Self-trapping barrier of a hole in crystalline HfO₂, inferred from constrained energies

Statement

A model hole in crystalline HfO₂ has a Gaussian density of radius R, proportional to exp(−r²/R²). Its energy, counted from the delocalised hole at rest in the undistorted lattice, is

E(R) = A/R² − B/R³, with A > 0 and B > 0.

Positive E is a cost. The first term comes from confinement, the second from short-range lattice coupling. The radius is bounded below by a cell-sized cutoff R_c. If R_c < B/A, a hole that contracts from R = ∞ to R_c crosses a barrier of height W at radius R*, and ends below its starting energy:

R* = (3/2)(B/A), W = 4A³/(27B²).

Let energies Eᵢ be known at radii Rᵢ, at least two of which differ. Define

Sₙ = Σ Rᵢ⁻ⁿ, Pₖ = Σ Eᵢ Rᵢ⁻ᵏ, Δ = S₄S₆ − S₅².

The least-squares parameters are

A = (S₆P₂ − S₅P₃)/Δ, B = (S₅P₂ − S₄P₃)/Δ.

If the radii are exact and the energies have independent errors of zero mean and common standard deviation σ, the fitted energy at a fixed radius R has the variance

V(R) = (σ²/Δ)(S₆/R⁴ − 2S₅/R⁵ + S₄/R⁶).

To first order in the data errors, the variance of the barrier height W is V(R*).

Problem

The following energies, made up for this exercise, represent a calculation in which the hole is held at a set radius and the lattice relaxes around it.

R (nm) | E (meV)
0.4 | 1
0.5 | 22
0.6 | 27
0.8 | 22
1.0 | 17

The energies are rounded to whole meV. Their errors, rounding included, are taken as independent with zero mean and σ = 1 meV; the radii are taken as exact. The cutoff is an assumed R_c = 0.25 nm. Find the effective mass m, the coupling strength G defined below, the barrier and the energy of the cell-sized polaron, each with its standard error.

Proof of the energy law

The premises are one hole in an isotropic parabolic band of mass m > 0, a lattice that follows the hole adiabatically, and a linear, local coupling. With hole density n(r) = |ψ(r)|² and local lattice strain s(r), the lattice and coupling energy per volume is

Ks²/2 − gsn = (K/2)(s − gn/K)² − (g²/K)n²/2.

Here K > 0 is the stiffness and g the coupling energy. The minimum over s lies at s = gn/K. With G = g²/K, the total energy becomes

E = (1/2)(ħ²/m) ∫|∇ψ|² d³r − (G/2) ∫n² d³r.

The normalised Gaussian is ψ = π^(−3/4) R^(−3/2) exp(−r²/(2R²)). Since |∇ψ|² = r²n/R⁴ and the mean of r² is 3R²/2, the first integral is 3/(2R²). The second is

∫n² d³r = π⁻³R⁻⁶ (πR²/2)^(3/2) = (2π)^(−3/2) R⁻³.

Hence

A = (3/4)(ħ²/m), B = G/[2(2π)^(3/2)],

and, inverted,

m = (3/4)(ħ²/A), G = 2(2π)^(3/2) B.

Proof of the barrier

The derivative is dE/dR = (3B − 2AR)/R⁴. It is positive below R* = (3/2)(B/A) and negative above it, so R* is the maximum. Substituting B = 2AR*/3 gives

W = A/R*² − (2/3)(A/R*²) = A/(3R*²) = 4A³/(27B²).

As R → ∞, E → 0. The energy vanishes again at R = B/A, which is smaller than R*. A cutoff R_c < B/A therefore gives a final state with E(R_c) < 0, and every continuous change of R from ∞ to R_c passes through R*. Because E rises with R between R_c and R*, the cutoff state is the lowest state on that side of the barrier.

Proof of the inversion and its errors

Setting the derivatives of Σ(Eᵢ − A/Rᵢ² + B/Rᵢ³)² with respect to A and B to zero gives

S₄A − S₅B = P₂,
S₅A − S₆B = P₃.

Their solution is the pair stated above. By the Cauchy–Schwarz inequality, Δ > 0 when at least two radii differ.

The solution is linear in the energies. Let X be the matrix with rows (Rᵢ⁻², −Rᵢ⁻³). The parameter errors are then (XᵀX)⁻¹Xᵀ times the data errors, and their covariance matrix is σ²(XᵀX)⁻¹. Its elements are

var A = σ²S₆/Δ, var B = σ²S₄/Δ, cov(A,B) = σ²S₅/Δ.

The variance of A/R² − B/R³ at fixed R is

var A/R⁴ − 2 cov(A,B)/R⁵ + var B/R⁶ = V(R).

For the barrier, the derivatives of W = 4A³/(27B²) are

∂W/∂A = 4A²/(9B²) = 1/R*²,
∂W/∂B = −8A³/(27B³) = −1/R*³.

Thus δW = δA/R*² − δB/R*³ to first order, which is the error of the fitted curve at R*. The shift of R* itself does not enter at this order because the slope there is zero. For the radius, δR*/R* = δB/B − δA/A, so

var R* = R*² (σ²/Δ)(S₆/A² − 2S₅/(AB) + S₄/B²).

The relative standard errors of m and G equal those of A and B, the former to first order.

Solution

The sums are

S₄ = 66.2200 nm⁻⁴
S₅ = 146.568 nm⁻⁵
S₆ = 334.389 nm⁻⁶
P₂ = 220.625 meV nm⁻²
P₃ = 376.594 meV nm⁻³

They give the following values, with standard errors after the ± sign:

A = 28.1 ± 0.7 meV nm²
B = 11.2 ± 0.3 meV nm³
m = (2.03 ± 0.05) mₑ, where mₑ is the free-electron mass
G = 0.353 ± 0.010 eV nm³
R* = 0.597 ± 0.003 nm
W = 26.3 ± 0.6 meV
E(R_c) = -267 ± 9 meV

The last line rests on the assumed cutoff. Since R_c lies below B/A = 0.398 nm, the model's cell-sized polaron is lower in energy than its delocalised hole, yet separated from it by the barrier W.

The plot below shows the constrained energies and the fitted E(R), with A = 28.1 meV nm² and B = 11.2 meV nm³. On contraction the energy rises slowly to its maximum at R*, then falls steeply and drops below that of the delocalised hole at R = B/A. The cutoff R_c lies to the left of the plotted range.

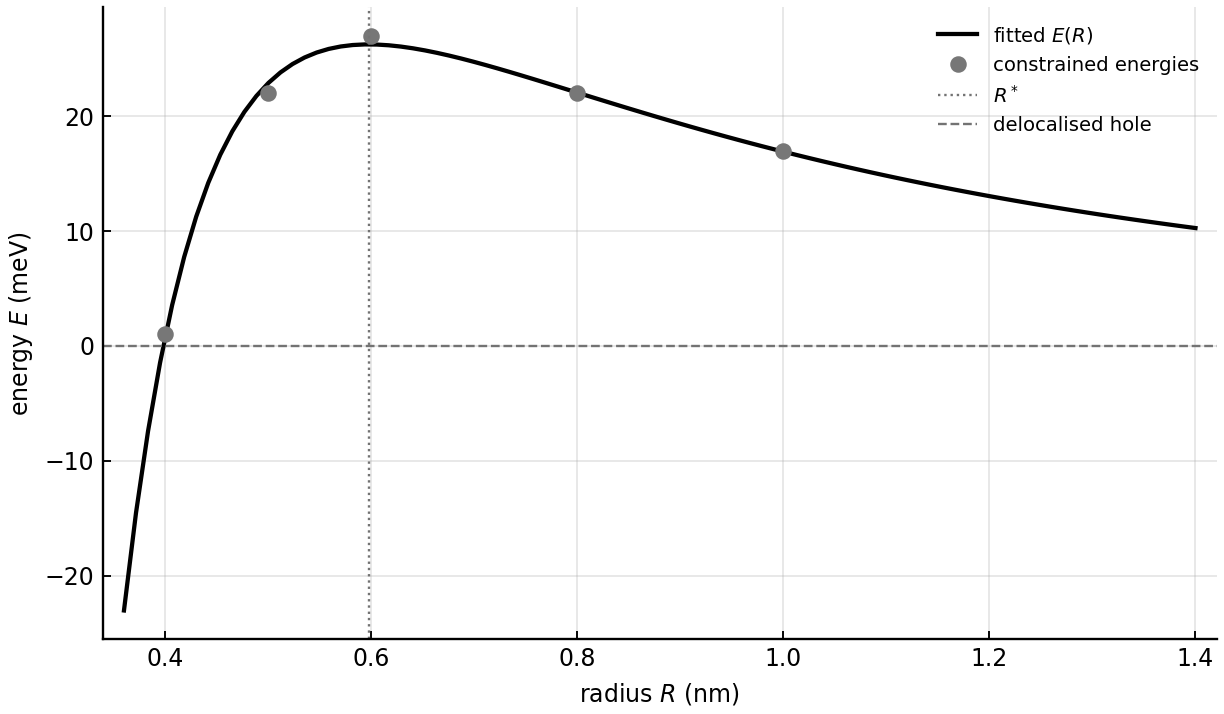

The sum of squared residuals is 1.4 σ². Its expectation for five data and two fitted parameters is 3σ².

The errors of A and B have the correlation coefficient S₅/√(S₄S₆) = 0.985. Dropping their covariance would raise the standard error of W from 0.6 to 2.5 meV. An increase in A raises the barrier and an increase in B lowers it, so errors of the same sign partly cancel.

A common scale error in the radii acts differently. If every Rᵢ is multiplied by λ, the fit multiplies A by λ² and B by λ³. Then R* is multiplied by λ and m by λ⁻², while W = 4A³/(27B²) is unchanged. The inferred barrier height is therefore independent of the radius scale, whereas the inferred mass is not.